# Ion distribution at constant collision frequency and the Wannier energy

An ion drifting through a gas gains velocity from the field and loses it in collisions. If the collision frequency does not depend on the relative speed, two results follow in closed form. For resonant charge exchange the whole velocity distribution can be written down. For elastic collisions between an ion and a gas molecule of any masses, the mean ion energy follows from the drift velocity, the two masses and the gas temperature.

## 1. Premises and conventions

1. The electric field is uniform and constant, with magnitude $E$. The ion carries one elementary charge of either sign, and $e>0$ is its magnitude. The $z$ axis points along the electric force, so the force is $+eE$ for both signs of charge. For a negative ion, $z$ is opposite to the field.
2. The ions are so dilute that they collide with gas molecules alone and leave the gas undisturbed. The gas has number density $N$, molecular mass $M$ and temperature $T$. It is at rest, with the normalised Maxwellian
$$F(\mathbf w)=\left(\frac{1}{2\pi s^2}\right)^{3/2}e^{-w^2/2s^2},\qquad s^2=\frac{k_BT}{M}.$$
3. The ion distribution $f(\mathbf v)$ is steady, spatially uniform and normalised to one. It has finite second moments and falls off fast enough for boundary terms at infinite velocity to vanish.
4. Collisions are binary and conserve kinetic energy. No ions are created or lost.

The drift velocity is $W=\langle v_z\rangle$. The longitudinal and transverse ion temperatures are defined by the velocity variances. For an ion of mass $m$,
$$k_BT_L=m\left(\langle v_z^2\rangle-W^2\right),\qquad k_BT_T=m\langle v_x^2\rangle=m\langle v_y^2\rangle .$$

## 2. Charge exchange: the kinetic equation

Let the ion be the charged form of the gas molecule, with $m=M$; the electron mass is neglected. In the charge-exchange model a collision transfers the charge and leaves both velocities unchanged. The new ion therefore has the velocity that the molecule had before the collision.

Let $\sigma_x(g)$ be the cross-section at relative speed $g=|\mathbf v-\mathbf w|$. The constant-frequency premise is
$$\nu=N g\,\sigma_x(g)=\text{constant}.$$

Ions leave velocity $\mathbf v$ at the rate
$$\int f(\mathbf v)F(\mathbf w)\,Ng\sigma_x\,d^3w=\nu f(\mathbf v).$$
Ions appear at $\mathbf v$ when any ion, of velocity $\mathbf v'$, meets a molecule of velocity $\mathbf v$. The gain is
$$\int f(\mathbf v')F(\mathbf v)\,Ng\sigma_x\,d^3v'=\nu F(\mathbf v),$$
because $\nu$ comes out of the integral and $f$ is normalised. The steady Boltzmann equation is thus
$$\frac{eE}{M}\frac{\partial f}{\partial v_z}=\nu\,(F-f).$$
Define the velocity $W_x=eE/(M\nu)$. Then
$$W_x\frac{\partial f}{\partial v_z}+f=F. \tag{1}$$

## 3. Solution as a convolution

Multiplying (1) by $e^{v_z/W_x}/W_x$ turns the left side into a derivative:
$$\frac{\partial}{\partial v_z}\left(e^{v_z/W_x}f\right)=\frac{1}{W_x}e^{v_z/W_x}F.$$
Integration from $-\infty$ converges, since the exponential and the Gaussian $F$ both decay exponentially or faster as $v_z\to-\infty$. The general solution is
$$f=\frac1{W_x}\int_{-\infty}^{v_z}e^{-(v_z-v')/W_x}F(v_x,v_y,v')\,dv'+C(v_x,v_y)\,e^{-v_z/W_x}.$$
The last term is not integrable as $v_z\to-\infty$ unless $C=0$. Normalisation therefore removes it. With $u=v_z-v'$,
$$f(\mathbf v)=\int_0^\infty\frac{e^{-u/W_x}}{W_x}\,F(v_x,v_y,v_z-u)\,du. \tag{2}$$

This is the gas Maxwellian convolved along the force with a one-sided exponential. The variable $u$ is the velocity gained since the last collision. At constant $\nu$ the time $t$ since that collision has density $\nu e^{-\nu t}$, and $u=(eE/M)t$ then has density $e^{-u/W_x}/W_x$.

The transverse factors of $F$ are untouched by the integral. The remaining longitudinal distribution is
$$\varphi(v_z)=\frac{1}{W_x\sqrt{2\pi}\,s}\int_0^\infty \exp\left[-\frac{u}{W_x}-\frac{(v_z-u)^2}{2s^2}\right]du .$$
Set $b=v_z-s^2/W_x$. Completing the square gives the exponent
$$-\frac{(u-b)^2}{2s^2}+\frac{b^2-v_z^2}{2s^2}
=-\frac{(u-b)^2}{2s^2}+\frac{s^2}{2W_x^2}-\frac{v_z}{W_x}.$$
The Gaussian integral over $u>0$ is $s\sqrt{\pi/2}\;\mathrm{erfc}\left(-b/(\sqrt2\,s)\right)$, so
$$\varphi(v_z)=\frac{1}{2W_x}\exp\left(\frac{s^2}{2W_x^2}-\frac{v_z}{W_x}\right)\mathrm{erfc}\left[\frac{1}{\sqrt2}\left(\frac{s}{W_x}-\frac{v_z}{s}\right)\right]. \tag{3}$$

## 4. Temperatures in the charge-exchange model

Equation (2) states that $v_z=w_z+u$, where $w_z$ and $u$ are independent. The first has mean zero and variance $s^2$. For the second,
$$\langle u\rangle=W_x,\qquad \langle u^2\rangle=2W_x^2,\qquad \langle u^2\rangle-\langle u\rangle^2=W_x^2 .$$
Means add, so the drift velocity is $W=W_x$. Variances of independent variables also add, which gives
$$k_BT_L=k_BT+MW^2,\qquad T_T=T. \tag{4}$$
The mean energy is the sum of the drift energy and the random energy:
$$\frac M2\langle v^2\rangle=\frac{MW^2}{2}+\frac{k_BT_L+2k_BT_T}{2}=\frac32k_BT+MW^2. \tag{5}$$

## 5. Any ion mass: momentum balance

Now let the ion have mass $m$ and scatter elastically from molecules of mass $M$. Write
$$\mu=\frac{mM}{m+M},\qquad \mathbf g=\mathbf v-\mathbf w,\qquad \mathbf G=\frac{m\mathbf v+M\mathbf w}{m+M}.$$
The ion velocity is $\mathbf v=\mathbf G+\frac{M}{m+M}\mathbf g$. A collision conserves $\mathbf G$ and rotates $\mathbf g$ into $\mathbf g'$ through the angle $\chi$, with $|\mathbf g'|=|\mathbf g|$. For a central force all azimuths about $\mathbf g$ are equally likely, and the azimuthal average of $\mathbf g'$ is $\mathbf g\cos\chi$.

With differential cross-section $\sigma(g,\chi)$, the premise of constant frequency now reads
$$\nu_m=Ng\int(1-\cos\chi)\,\sigma(g,\chi)\,d\Omega=\text{constant}.$$
This is the momentum-transfer collision frequency.

For a function $\psi(\mathbf v)$, multiply the Boltzmann equation by $\psi$ and integrate. Integration by parts in the force term gives
$$\frac{eE}{m}\left\langle\frac{\partial\psi}{\partial v_z}\right\rangle+\left\langle Ng\int(\psi'-\psi)\,\sigma\,d\Omega\right\rangle=0, \tag{6}$$
where $\psi'$ is the value after the collision. The second average is over pairs with the weight $f(\mathbf v)F(\mathbf w)$.

Take $\psi=mv_z$. The change in one collision is $\mu(g_z'-g_z)$, with azimuthal average $-\mu(1-\cos\chi)g_z$. The constant $\nu_m$ leaves the pair average. Since $\langle w_z\rangle=0$, $\langle g_z\rangle=W$, and
$$eE=\mu\nu_mW,\qquad W=\frac{eE}{\mu\nu_m}. \tag{7}$$

## 6. Energy balance and the Wannier formula

Take $\psi=mv^2/2$. Since $\mathbf G$ and $|\mathbf g|$ are conserved, the cross term alone changes:
$$\frac m2(v'^2-v^2)=\mu\,\mathbf G\cdot(\mathbf g'-\mathbf g)
\;\longrightarrow\;-\mu(1-\cos\chi)\,\mathbf G\cdot\mathbf g ,$$
where the arrow denotes the azimuthal average. Equation (6) becomes
$$eEW=\mu\nu_m\langle\mathbf G\cdot\mathbf g\rangle. \tag{8}$$
The scalar product is
$$\mathbf G\cdot\mathbf g=\frac{mv^2-Mw^2+(M-m)\,\mathbf v\cdot\mathbf w}{m+M}.$$
Ion and molecule velocities are independent in the pair average, so $\langle\mathbf v\cdot\mathbf w\rangle=\langle\mathbf v\rangle\cdot\langle\mathbf w\rangle=0$. The gas gives $M\langle w^2\rangle=3k_BT$. Hence
$$\langle\mathbf G\cdot\mathbf g\rangle=\frac{m\langle v^2\rangle-3k_BT}{m+M}.$$
Substituting this and $eE=\mu\nu_mW$ into (8) gives
$$(m+M)W^2=m\langle v^2\rangle-3k_BT,$$
or
$$\boxed{\;\frac m2\langle v^2\rangle=\frac32k_BT+\frac12mW^2+\frac12MW^2\;} \tag{9}$$

This is the Wannier energy. The first term is the thermal energy of the gas and the second is the energy of the ion drift. The third is random energy supplied by the field, and it contains the mass of the molecule.

Charge exchange is a special case. Exchanging the velocities of two equal masses reverses $\mathbf g$, so $\chi=\pi$ and $1-\cos\chi=2$. Then $\nu_m=2\nu$ and $\mu=M/2$, which gives $\mu\nu_m=M\nu$. Equation (7) reproduces $W_x$, and (9) reproduces (5).

## 7. How the random energy divides between directions

The division between $T_L$ and $T_T$ requires one more property of the scattering. Let
$$\nu_2=Ng\int(1-\cos^2\chi)\,\sigma(g,\chi)\,d\Omega$$
also be constant, and let $r=\nu_2/\nu_m$. Take $\psi=v_z^2$. Its change is
$$v_z'^2-v_z^2=\frac{2M}{m+M}G_z(g_z'-g_z)+\frac{M^2}{(m+M)^2}(g_z'^2-g_z^2).$$
The component of $\mathbf g'$ along $\mathbf g$ contributes $g_z^2\cos^2\chi$ to the azimuthal average of $g_z'^2$. The perpendicular component contributes $\frac12(g^2-g_z^2)\sin^2\chi$. Therefore
$$g_z'^2-g_z^2\;\longrightarrow\;\tfrac12\sin^2\chi\,(g^2-3g_z^2).$$
In the pair average the gas terms cancel, leaving $\langle g^2-3g_z^2\rangle=\langle v^2\rangle-3\langle v_z^2\rangle$. Also, $\langle G_zg_z\rangle=(m\langle v_z^2\rangle-k_BT)/(m+M)$. Insert these in (6), use (7), and divide by $2M\nu_m/(m+M)$:
$$W^2=\frac{m\langle v_z^2\rangle-k_BT}{m+M}-\frac{Mr}{4(m+M)}\left(\langle v^2\rangle-3\langle v_z^2\rangle\right). \tag{10}$$
Let $X=m\langle v_z^2\rangle-k_BT$. By (9), $m(\langle v^2\rangle-3\langle v_z^2\rangle)=(m+M)W^2-3X$. Equation (10) is then linear in $X$, with the solution
$$X=(m+M)W^2\,\frac{4m+Mr}{4m+3Mr}.$$
Subtracting $mW^2$ from $m\langle v_z^2\rangle=k_BT+X$ gives $k_BT_L$. The rest of $m\langle v^2\rangle$ is shared equally by the two transverse directions. Thus
$$k_BT_L=k_BT+MW^2\,\frac{4m+(M-2m)r}{4m+3Mr},\qquad
k_BT_T=k_BT+MW^2\,\frac{(m+M)r}{4m+3Mr}. \tag{11}$$
For charge exchange $\sin\chi=0$, hence $r=0$, and (11) returns (4). For isotropic scattering the angular averages of $1-\cos^2\chi$ and $1-\cos\chi$ are $2/3$ and $1$, hence $r=2/3$.

## 8. Illustration: O⁻ in O₂

Consider O⁻ in O₂ at $T=$ 300 K and $E/N=$ 100 Td, where 1 Td = 10⁻²¹ V m². The masses are $m=$ 16 amu and $M=$ 32 amu. Because they differ, the charge-exchange distribution (3) does not apply, and the mean energy is taken from (9).

The model treats O₂ as a structureless molecule and all collisions as elastic. Its momentum-transfer rate coefficient $k_m=\nu_m/N$ is an assumed constant, 10⁻⁹ cm³/s. Scattering is also assumed isotropic; this affects the two temperatures but not the mean energy.

The reduced mass is 10.7 amu. Equation (7) becomes
$$W=\frac{e\,(E/N)}{\mu k_m},$$
in which the gas density has cancelled. The drift velocity is 905 m/s.

The terms of (9) are:

| Contribution | Energy (eV) |
|---|---|
| Gas thermal energy, $\frac32k_BT$ | 0.0388 |
| Ion drift energy, $\frac12mW^2$ | 0.0678 |
| Random energy from the field, $\frac12MW^2$ | 0.136 |
| Mean ion energy | 0.242 |

The thermal term is the smallest of the three. The random energy from the field is twice the drift energy, because $M=2m$.

$E/N$ is varied in the figure, which shows the mean energy of O⁻ in O₂ from (9), the gas thermal energy and the sum of the two field terms, with $T=$ 300 K and $k_m=$ 10⁻⁹ cm³/s held fixed. The thermal and field contributions are equal at 43.7 Td. Well below this field the mean energy stays close to the thermal value, and well above it the mean energy approaches the field contribution, which grows as $(E/N)^2$.

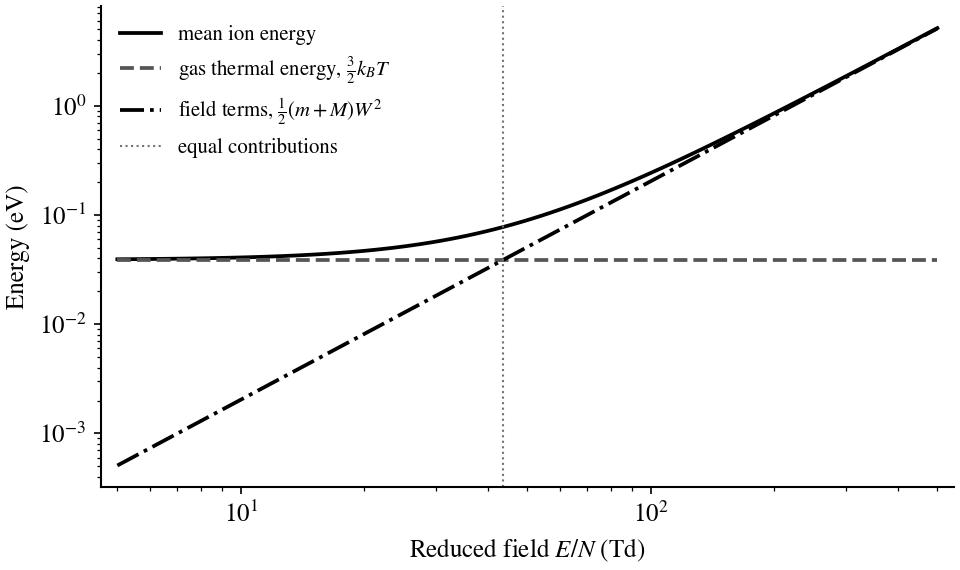

With $r=2/3$, equation (11) gives $k_BT_L=$ 0.162 eV and $k_BT_T=$ 0.0937 eV, compared with $k_BT=$ 0.0259 eV for the gas. The sum $\frac12k_BT_L+k_BT_T+\frac12mW^2$ is 0.242 eV, in agreement with the mean ion energy in the table.